\section*{Wang factorisation of the asymmetric top and its closed levels up to $J=3$}

\subsection*{Premises and conventions}

A rigid body rotates freely, without external field and without coupling to spin or vibration. Its principal axes are $a,b,c$, with moments of inertia $I_a\le I_b\le I_c$. The rotational constants are the energies $A=\hbar^2/2I_a$, $B=\hbar^2/2I_b$ and $C=\hbar^2/2I_c$, so $A\ge B\ge C>0$. With body-fixed components $P_a,P_b,P_c$ of the angular momentum in units of $\hbar$,
\begin{equation}
H=AP_a^2+BP_b^2+CP_c^2 .
\label{eq:H}
\end{equation}
The axes are assigned as $z=a$, $x=b$, $y=c$. Body-fixed components obey the commutation rule with reversed sign,
\begin{equation}
[P_x,P_y]=-iP_z\quad\text{and cyclic permutations.}
\label{eq:comm}
\end{equation}
They commute with the space-fixed components. Hence $J$ and the space-fixed projection $M$ are conserved, and both are held fixed below. The states are functions of orientation, so $J$ is an integer. The basis $|K\rangle$, $K=-J,\dots,J$, satisfies $P_z|K\rangle=K|K\rangle$ and $P^2|K\rangle=J(J+1)|K\rangle$.

\subsection*{Statement}

Define the Wang functions $|0,+\rangle=|0\rangle$ and, for $K\ge1$ and $s=\pm1$,
\begin{equation}
|K,s\rangle=\frac{|K\rangle+s\,|{-K}\rangle}{\sqrt2}.
\label{eq:wang}
\end{equation}

\textbf{Factorisation.} $H$ has no matrix elements between the four sets $E^+$, $E^-$ (even $K$, $s=\pm1$) and $O^+$, $O^-$ (odd $K$, $s=\pm1$). With
\begin{equation}
\begin{aligned}
D_K&=\tfrac12(B+C)\,[J(J+1)-K^2]+AK^2,\\
f_K&=\tfrac14(B-C)\sqrt{[J(J+1)-K(K+1)]\,[J(J+1)-(K+1)(K+2)]},
\end{aligned}
\label{eq:Df}
\end{equation}
the nonzero elements inside the blocks are
\begin{equation}
\begin{aligned}
\langle K,s|H|K,s\rangle&=D_K+s\,\delta_{K,1}\,\tfrac14(B-C)J(J+1),\\
\langle K+2,s|H|K,s\rangle&=f_K\quad(K\ge1),\\
\langle 2,+|H|0,+\rangle&=\sqrt2\,f_0,
\end{aligned}
\label{eq:block}
\end{equation}
together with their transposes.

\textbf{Symmetry.} The blocks belong to the following representations of $D_2$. Here $A$ as a representation label means invariance under all three half-turns, and $B_\alpha$ means character $+1$ for the half-turn about $\alpha$ and $-1$ for the other two.

\begin{center}
\begin{tabular}{lcccc}
 & $E^+$ & $E^-$ & $O^+$ & $O^-$\\
$J$ even & $A$ & $B_a$ & $B_b$ & $B_c$\\
$J$ odd & $B_a$ & $A$ & $B_c$ & $B_b$
\end{tabular}
\end{center}

\textbf{Closed levels.} The level $J=0$ has energy zero. The others up to $J=3$ are

\begin{center}
\begin{tabular}{lll}
$J$ & block & energy\\
1 & $E^+$ & $B+C$\\
1 & $O^+$ & $A+B$\\
1 & $O^-$ & $A+C$\\
2 & $E^+$ & $2(A+B+C)\pm2\sqrt{(B-C)^2+(A-C)(A-B)}$\\
2 & $E^-$ & $4(A+B+C)-3(B+C)$\\
2 & $O^+$ & $4(A+B+C)-3(A+C)$\\
2 & $O^-$ & $4(A+B+C)-3(A+B)$\\
3 & $E^+$ & $2(A+B+C)+3(B+C)\pm2\sqrt{4(B-C)^2+(A-B)(A-C)}$\\
3 & $E^-$ & $4(A+B+C)$\\
3 & $O^+$ & $2(A+B+C)+3(A+B)\pm2\sqrt{4(A-B)^2+(A-C)(B-C)}$\\
3 & $O^-$ & $2(A+B+C)+3(A+C)\pm2\sqrt{4(A-C)^2-(A-B)(B-C)}$
\end{tabular}
\end{center}

\subsection*{Proof}

\textbf{Step 1: ladder operators.} Let $P_\pm=P_x\pm iP_y$. Equation \eqref{eq:comm} gives
\begin{equation}
[P_z,P_\pm]=\mp P_\pm,\qquad P_\mp P_\pm=P^2-P_z^2\pm P_z .
\label{eq:ladder}
\end{equation}
Thus $P_+$ lowers $K$ by one and $P_-$ raises it by one. The second relation supplies the norms. Choosing the relative phases of the basis so that the coefficients are nonnegative,
\begin{equation}
P_\pm|K\rangle=\sqrt{J(J+1)-K(K\mp1)}\;|K\mp1\rangle .
\label{eq:Ppm}
\end{equation}

\textbf{Step 2: the Hamiltonian in the basis $|K\rangle$.} Since $P_x^2+P_y^2=P^2-P_z^2$ and $P_x^2-P_y^2=\tfrac12(P_+^2+P_-^2)$,
\begin{equation}
H=\tfrac12(B+C)(P^2-P_z^2)+AP_z^2+\tfrac14(B-C)(P_+^2+P_-^2).
\label{eq:Hladder}
\end{equation}
The first two terms have the diagonal elements $D_K$. Applying \eqref{eq:Ppm} twice to the last term gives $\langle K+2|H|K\rangle=f_K$, and Hermiticity gives the transposed element. All other elements vanish. Replacing $K$ by $-K-2$ exchanges the two brackets under the root in \eqref{eq:Df}, so $f_{-K-2}=f_K$.

\textbf{Step 3: half-turns.} Let $R_\alpha=e^{-i\pi P_\alpha}$. Conjugation by $R_\alpha$ leaves $P_\alpha$ unchanged and reverses the other two components. Every term of \eqref{eq:H} is a square, so $H$ commutes with $R_a,R_b,R_c$.

Directly, $R_a|K\rangle=(-1)^K|K\rangle$. Because $R_b$ reverses $P_z$, it maps $|K\rangle$ to $c_K|{-K}\rangle$. It also turns $P_+$ into $P_-$, so $R_bP_+|K\rangle=P_-R_b|K\rangle$. By \eqref{eq:Ppm} the square roots on the two sides are equal, which leaves $c_{K-1}=c_K$ for each $K>-J$. All $c_K$ therefore equal one number, $c_0$.

The trace of $R_b$ fixes this number. In the basis $|K\rangle$ only $K=0$ contributes to the trace, which is $c_0$. In the eigenbasis of $P_b$ the trace is $\sum_{m=-J}^{J}(-1)^m=(-1)^J$. Hence
\begin{equation}
R_b|K\rangle=(-1)^J|{-K}\rangle,\qquad
R_c|K\rangle=(-1)^{J+K}|{-K}\rangle ,
\label{eq:half}
\end{equation}
where the second relation follows from $R_c=R_bR_a$, valid for integer $J$. On the Wang functions,
\begin{equation}
(R_a,R_b,R_c)\,|K,s\rangle=\left((-1)^K,\;s(-1)^J,\;s(-1)^{J+K}\right)|K,s\rangle .
\label{eq:char}
\end{equation}
For fixed $J$ the four combinations of $(-1)^K$ and $s$ give four different sets of characters. Since $H$ commutes with the half-turns, it cannot connect them. This proves the factorisation, and reading off the signs gives the symmetry table.

\textbf{Step 4: elements inside a block.} For $K\ge1$, definition \eqref{eq:wang} gives
\begin{equation}
\langle K,s|H|K,s\rangle=\tfrac12(D_K+D_{-K})+s\,\langle K|H|{-K}\rangle .
\label{eq:diagproof}
\end{equation}
The last element vanishes unless $K-(-K)=2$. For $K=1$ it equals $f_{-1}=\tfrac14(B-C)J(J+1)$. For the coupling of $K\ge1$ to $K+2$, the cross elements would change the projection by $K+(K+2)>2$ and vanish. The remaining terms are $\tfrac12(f_K+f_{-K-2})=f_K$. Finally,
\begin{equation}
\langle2,+|H|0,+\rangle=\frac{\langle2|H|0\rangle+\langle-2|H|0\rangle}{\sqrt2}=\sqrt2\,f_0 .
\label{eq:zero}
\end{equation}
This proves \eqref{eq:block}.

\textbf{Step 5: $J=1$.} Each nonempty block has dimension one. The $E^+$ energy is $D_0=B+C$. The $O^\pm$ energies are $A+\tfrac12(B+C)\pm\tfrac12(B-C)$, namely $A+B$ and $A+C$.

\textbf{Step 6: $J=2$.} The $E^-$ energy is $D_2=4(A+B+C)-3(B+C)$. The $O^\pm$ energies are $A+\tfrac52(B+C)\pm\tfrac32(B-C)$, which are the table entries. In the order $K=0,2$,
\begin{equation}
H_{E^+}=\begin{pmatrix}3(B+C)&\sqrt3(B-C)\\ \sqrt3(B-C)&4(A+B+C)-3(B+C)\end{pmatrix}.
\label{eq:Eplus}
\end{equation}
A real symmetric $2\times2$ matrix with diagonal $\alpha,\beta$ and coupling $\gamma$ has eigenvalues $\tfrac12(\alpha+\beta)\pm\sqrt{\tfrac14(\beta-\alpha)^2+\gamma^2}$. Here the mean is $2(A+B+C)$ and, with $\sigma=(A-B)+(A-C)$, the root is
\begin{equation}
Q=\sqrt{\sigma^2+3(B-C)^2}.
\label{eq:Q}
\end{equation}
The identity
\begin{equation}
\sigma^2=4(A-B)(A-C)+(B-C)^2
\label{eq:identity}
\end{equation}
turns $Q$ into $2\sqrt{(B-C)^2+(A-C)(A-B)}$.

\textbf{Step 7: $J=3$.} The $E^-$ energy is $D_2=4(A+B+C)$. The $E^+$ block has $\alpha=6(B+C)$, $\beta=4(A+B+C)$ and $\gamma=\sqrt{15}(B-C)$. Its root is $\sqrt{\sigma^2+15(B-C)^2}$, and \eqref{eq:identity} gives the table entry. The $O^+$ block has
\begin{equation}
\alpha=A+\tfrac{11}{2}(B+C)+3(B-C),\quad
\beta=9(A+B+C)-\tfrac{15}{2}(B+C),\quad
\gamma^2=\tfrac{15}{4}(B-C)^2 .
\label{eq:Oplus}
\end{equation}
With $u=A-B$ and $w=B-C$, one has $\beta-\alpha=8u+w$, and therefore
\begin{equation}
\tfrac14(\beta-\alpha)^2+\gamma^2=16u^2+4uw+4w^2=4\left[4u^2+w(u+w)\right].
\label{eq:Oroot}
\end{equation}
Since $u+w=A-C$, this is the stated root. Exchanging $B$ and $C$ changes the sign of the $3(B-C)$ term and leaves $\gamma^2$ unchanged, so it converts the $O^+$ eigenvalues into those of $O^-$. This completes the proof.

\subsection*{Consequence near the prolate limit}

At $B=C$ all couplings vanish and $K$ labels the levels. Let $A>B$. For $J=2$ the pair that becomes $K=1$ is separated by
\begin{equation}
\Delta_1=[4(A+B+C)-3(A+C)]-[4(A+B+C)-3(A+B)]=3(B-C).
\label{eq:D1}
\end{equation}
The pair that becomes $K=2$ consists of the upper $E^+$ level and the $E^-$ level. Its separation is $Q-\sigma$. Multiplying and dividing by the sum of the two terms gives
\begin{equation}
\Delta_2=\frac{3(B-C)^2}{Q+\sigma}\le\frac{3(B-C)^2}{2\sigma},
\label{eq:D2}
\end{equation}
where the bound follows from $Q\ge\sigma>0$. The first separation is linear in $B-C$, while the second is bounded by a quadratic term.

\subsection*{Numerical illustration: a near-prolate process-gas molecule}

Consider a model process-gas molecule with assumed constants $A/hc=$ 3.0 cm$^{-1}$, $B/hc=$ 0.40 cm$^{-1}$ and $C/hc=$ 0.37 cm$^{-1}$. They satisfy $1/C\le1/A+1/B$, the condition $I_c\le I_a+I_b$ for a body with nonnegative masses. Ray's asymmetry parameter $\kappa=(2B-A-C)/(A-C)$, which is $-1$ at $B=C<A$, equals −0.9772. The five $J=2$ levels of the model are

\begin{center}
\begin{tabular}{lcc}
block & $K$ at $B=C$ & energy$/hc$ (cm$^{-1}$)\\
$E^+$ & 0 & 2.30974\\
$O^-$ & 1 & 4.88000\\
$O^+$ & 1 & 4.97000\\
$E^-$ & 2 & 12.77000\\
$E^+$ & 2 & 12.77026
\end{tabular}
\end{center}

Equations \eqref{eq:D1} and \eqref{eq:D2} give $\Delta_1/hc=$ 0.0900 cm$^{-1}$ and $\Delta_2/hc=$ 2.58 × 10⁻⁴ cm$^{-1}$. The ratio $\Delta_2/\Delta_1$ is 0.00287, so in this model the $K=2$ pair is split less than the $K=1$ pair.

The $K=2$ splitting $\Delta_2$ lies below the $K=1$ splitting $\Delta_1$ over the whole plotted range of $B-C$, and their ratio shrinks toward the prolate limit. Both $J=2$ splittings are plotted on logarithmic axes as $B$ varies, with $A/hc=$ 3.0 cm$^{-1}$ and $C/hc=$ 0.37 cm$^{-1}$ held fixed; the vertical line marks the model molecule. The steeper curve of $\Delta_2$ reflects its nearly quadratic dependence on $B-C$, against the linear dependence of $\Delta_1$.

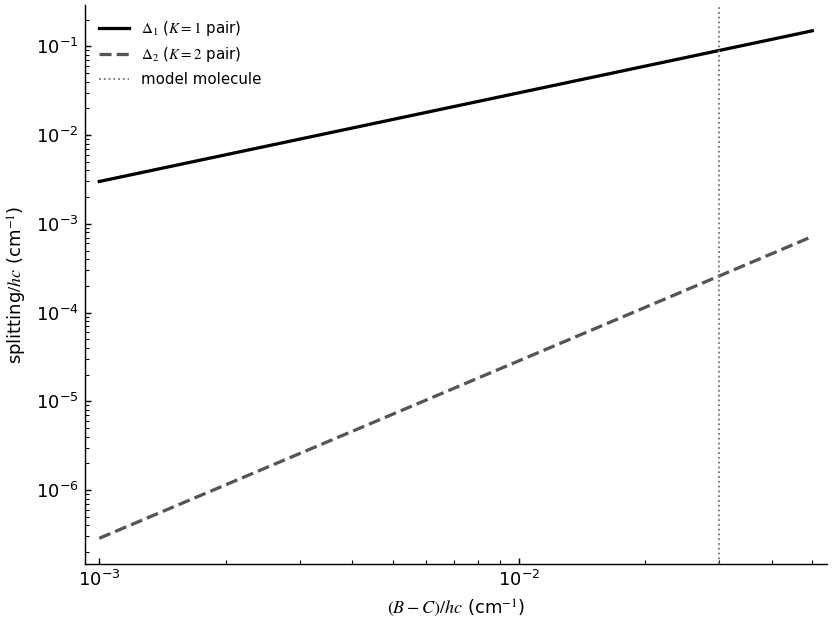

